# Neutral-dopant flux at the bottom of a deep cylindrical hole

I want the ratio of the neutral flux reaching the floor of a hole to the flux striking its side wall at the mouth. The hole has diameter $d$ and depth $H\gg d$, and $z$ runs downward from the mouth at $z=0$ to the floor at $z=H$.

My premises are:

- The flow is molecular: a radical flies from surface to surface without meeting another gas particle.
- Each impact leads to capture with probability $s\ll1$. This value is the same on side wall and floor and does not change with dose. Captured radicals stay.
- A radical that is not captured leaves diffusely, by the cosine law, with a speed drawn afresh from the thermal distribution of the isothermal wall.
- The state is steady, with no source or loss in the gas volume.

I write $n(z)$ for the radical density, $\bar v$ for the mean thermal speed and $\Gamma=n\bar v/4$ for the number of impacts per area and time. "Top" means the value $n_0=n(0)$ of the diffusion profile just inside the mouth, which I take as prescribed. It is not the flux in the open gas above the wafer. I keep the leading order in $s$ in the transport equation and in the floor condition.

## Problem 1. A single flight

**Find the mean square axial displacement and the mean duration of a flight from one point of the side wall to the next.**

**Solution.** Let $\alpha$ be the angle between the flight direction and the hole axis. Let $\varphi$ be the angle between the direction projected on the cross-section and the inward normal. The angle $\theta$ to the normal obeys $\cos\theta=\sin\alpha\cos\varphi$, so the cosine law gives the probability

$$
dP=\frac{\cos\theta}{\pi}\,d\Omega=\frac1\pi\sin^2\!\alpha\,\cos\varphi\;d\alpha\,d\varphi ,\qquad 0<\alpha<\pi,\quad -\tfrac{\pi}{2}<\varphi<\tfrac{\pi}{2}.
$$

The projected flight is a chord of a circle, of length $d\cos\varphi$. The full flight length and the axial displacement are therefore

$$
L=\frac{d\cos\varphi}{\sin\alpha},\qquad \Delta z=L\cos\alpha=d\cos\varphi\cot\alpha .
$$

The replacement $\alpha\to\pi-\alpha$ reverses $\Delta z$ and leaves $dP$ unchanged, so $\langle\Delta z\rangle=0$. The second moment is

$$
\langle\Delta z^2\rangle=\frac{d^2}{\pi}\int_0^\pi\cos^2\!\alpha\,d\alpha\int_{-\pi/2}^{\pi/2}\cos^3\!\varphi\,d\varphi
=\frac{d^2}{\pi}\cdot\frac{\pi}{2}\cdot\frac43=\frac{2d^2}{3}.
$$

The mean length follows in the same way:

$$
\langle L\rangle=\frac d\pi\int_0^\pi\sin\alpha\,d\alpha\int_{-\pi/2}^{\pi/2}\cos^2\!\varphi\,d\varphi=d .
$$

For the duration I need the mean of $1/v$ over departing radicals. If $f(v)$ is the normalised speed distribution in the gas, departures are weighted by $v f(v)$, and

$$
\left\langle\frac1v\right\rangle=\frac{\int f\,dv}{\int v f\,dv}=\frac1{\bar v}.
$$

Speed and direction are independent at departure, so $\langle\tau\rangle=\langle L\rangle\langle1/v\rangle=d/\bar v$.

## Problem 2. Diffusion with capture

**Turn the flights into a differential equation for $n(z)$.**

**Solution.** Diffuse departure erases the memory of the previous direction. Away from the ends, successive displacements are thus independent, with zero mean and finite variance. In a long time $t$ a radical makes on average $t/\langle\tau\rangle$ flights, and its axial variance grows as $2Dt$ with

$$
D=\frac{\langle\Delta z^2\rangle}{2\langle\tau\rangle}=\frac{d\,\bar v}{3}.
$$

This is the Knudsen diffusivity of a long cylinder.

Next comes the loss. A slice of thickness $dz$ has side area $\pi d\,dz$ and volume $\pi d^2dz/4$. Captures per volume and time are

$$
s\,\frac{n\bar v}{4}\cdot\frac{\pi d}{\pi d^2/4}=\frac{s\,n\,\bar v}{d}.
$$

In the steady state the diffusive supply balances this loss:

$$
\frac{d\bar v}{3}\,n''=\frac{s\bar v}{d}\,n
\quad\Longrightarrow\quad
n''=\kappa^2n,\qquad \kappa=\frac{\sqrt{3s}}{d}.
$$

The mean speed cancels, so neither the radical mass nor the gas temperature enters the shape of the profile. The diffusion picture needs a profile that changes little over one flight. The measure of this is $\kappa^2\langle\Delta z^2\rangle=2s$, which is small by the premise $s\ll1$.

## Problem 3. The reactive floor

**Solve for the profile when the floor captures with the same probability $s$, and find the bottom-to-top flux ratio.**

**Solution.** Without capture the gas in the hole is uniform and isotropic, and the floor receives $n\bar v/4$. To leading order in $s$ I use this arrival rate for the capturing floor too. The net downward flux at $z=H$ must equal the floor capture:

$$
-D\,n'(H)=\frac{s\bar v}{4}\,n(H)
\quad\Longrightarrow\quad
n'(H)=-\frac{3s}{4d}\,n(H).
$$

I write the general solution with the floor as origin,

$$
n(z)=A\cosh\kappa(H-z)+B\sinh\kappa(H-z).
$$

Then $n(H)=A$ and $n'(H)=-\kappa B$, so

$$
b\equiv\frac BA=\frac{3s}{4d\kappa}=\frac{\sqrt{3s}}{4}.
$$

With $p=\kappa H=\sqrt{3s}\,H/d$ and $n(0)=n_0$ the profile is

$$
\frac{n(z)}{n_0}=\frac{\cosh\kappa(H-z)+b\sinh\kappa(H-z)}{\cosh p+b\sinh p}.
$$

The impact rate is proportional to $n$, so the flux ratio is the density ratio:

$$
\boxed{\;r=\frac{\Gamma(H)}{\Gamma(0)}=\frac{1}{\cosh p+\dfrac{\sqrt{3s}}{4}\sinh p}\;}
$$

An inert floor has $B=0$ and gives $1/\cosh p$. Floor capture lowers the ratio by the factor $1/(1+b\tanh p)$.

## Problem 4. The floor's share of the captured radicals

**Of all radicals captured in the hole, what fraction $f$ ends on the floor?**

**Solution.** In the steady state the total capture equals the net inflow at the mouth. Per area of the cross-section this inflow is

$$
-D\,n'(0)=\frac{\bar v\sqrt{3s}}{3}\,n_0\,\frac{\sinh p+b\cosh p}{\cosh p+b\sinh p}.
$$

The floor takes $s\bar v n_0r/4$ per area. Dividing, and using $3s/(4\sqrt{3s})=b$, I get

$$
f=\frac{b}{\sinh p+b\cosh p}.
$$

As a cross-check, the side wall takes $(s\bar v/d)\int_0^Hn\,dz$ per area of the cross-section. Integrating the profile gives

$$
\frac{s\bar v}{d}\int_0^Hn\,dz=\frac{\bar v\sqrt{3s}}{3}\,n_0\,\frac{\sinh p+b(\cosh p-1)}{\cosh p+b\sinh p}.
$$

This falls short of the inflow by $\bar v\sqrt{3s}\,b\,n_0r/3=s\bar vn_0r/4$, which is the floor capture. The books balance.

## Problem 5. Sticking probability for a required conformality

**For aspect ratio $a=H/d$, find how $r$ departs from 1 at weak capture, and the value of $s$ that gives a prescribed $r$.**

**Solution.** For $p\ll1$ I expand $\cosh p\simeq1+p^2/2$ and $\sinh p\simeq p$. Since $p^2=3sa^2$ and $bp=3sa/4$,

$$
r\simeq1-\frac{3s}{2}a^2-\frac{3s}{4}a=1-\frac{3a(2a+1)}{4}\,s .
$$

The term in $a^2$ comes from the side wall and the term in $a$ from the floor. Their ratio is $2a$.

For the inversion without this expansion I put $\sqrt{3s}=p/a$ into the boxed result:

$$
\cosh p+\frac{p}{4a}\sinh p=\frac1r,\qquad s=\frac{p^2}{3a^2}.
$$

The left side of the first equation rises steadily from 1 for $p>0$. Each $r$ between 0 and 1 therefore fixes one positive $p$, and with it one $s$.

## Problem 6. BH$_x$ radicals in a silicon via

**A cylindrical silicon via has aspect ratio 10:1. Treat the BH$_x$ radicals as a single species with an assumed sticking probability of 0.05 on side wall and floor. Find the flux profile, the ratio $r$ and the floor's share $f$. Then find the dose at the top of the side wall when the floor has received 10¹⁴ cm$^{-2}$, and the sticking probability that would give $r=$ 0.9.**

**Solution.** The numbers below belong to this model, since they rest on the assumed sticking probability. I first evaluate the two parameters:

- $p=\sqrt{3s}\,H/d=$ 3.87
- $b=\sqrt{3s}/4=$ 0.0968

The measure of change over one flight is $2s=$ 0.100, and the decay length is $1/\kappa=$ 2.58 hole diameters. The profile of Problem 3 gives:

| Depth $z/H$ | Flux relative to top |
|---|---|
| 0 | 1 |
| 1/4 | 0.381 |
| 1/2 | 0.147 |
| 3/4 | 0.0612 |
| 1 | 0.0379 |

The bottom-to-top ratio is thus $r=$ 0.0379. With an inert floor it would be 0.0416, so capture on the floor lowers the floor flux by 8.82 %. The floor's share of all captured radicals is $f=$ 0.367 %.

For the dose I count captured radicals per area. Each carries one boron atom, so this is also the boron dose delivered by neutrals. With the same constant $s$ on both surfaces, doses accumulated over the same time stand in the ratio of the fluxes. When the floor holds 10¹⁴ cm$^{-2}$, the side wall at the top holds

$$
N_{\rm top}=\frac{N_{\rm floor}}{r},
$$

which is 2.64 × 10¹⁵ cm$^{-2}$. A longer exposure raises both doses by the same factor and leaves their ratio unchanged. In this model, exposure time sets the dose level but cannot repair the conformality.

What does change the ratio at fixed geometry is $s$. For $r=$ 0.9 the equation of Problem 5 gives $p=$ 0.456 and $s=$ 6.93 × 10⁻⁴. The linear expansion gives the lower value 6.35 × 10⁻⁴. The sticking probability would have to fall by a factor of 72.2 from the assumed one to bring the floor flux to 90 % of the flux at the top.

The flux ratio falls steadily as the sticking probability rises, and in a deeper hole the fall sets in at smaller $s$. The curves show the boxed result for $r$ against $s$, each at a fixed aspect ratio $H/d$ of 10, 20 or 40. The marked lines cross on the curve for the via of Problem 6, at $r=$ 0.9 and $s=$ 6.93 × 10⁻⁴.

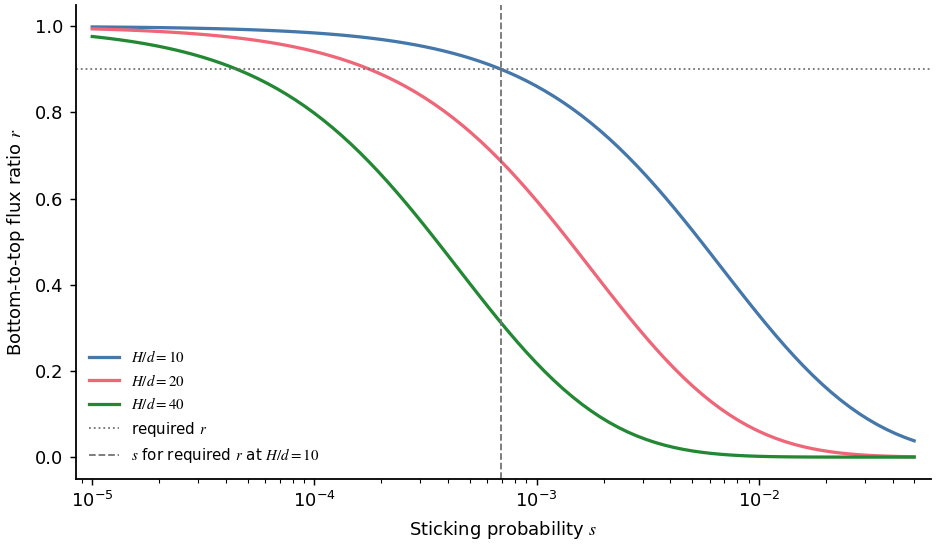

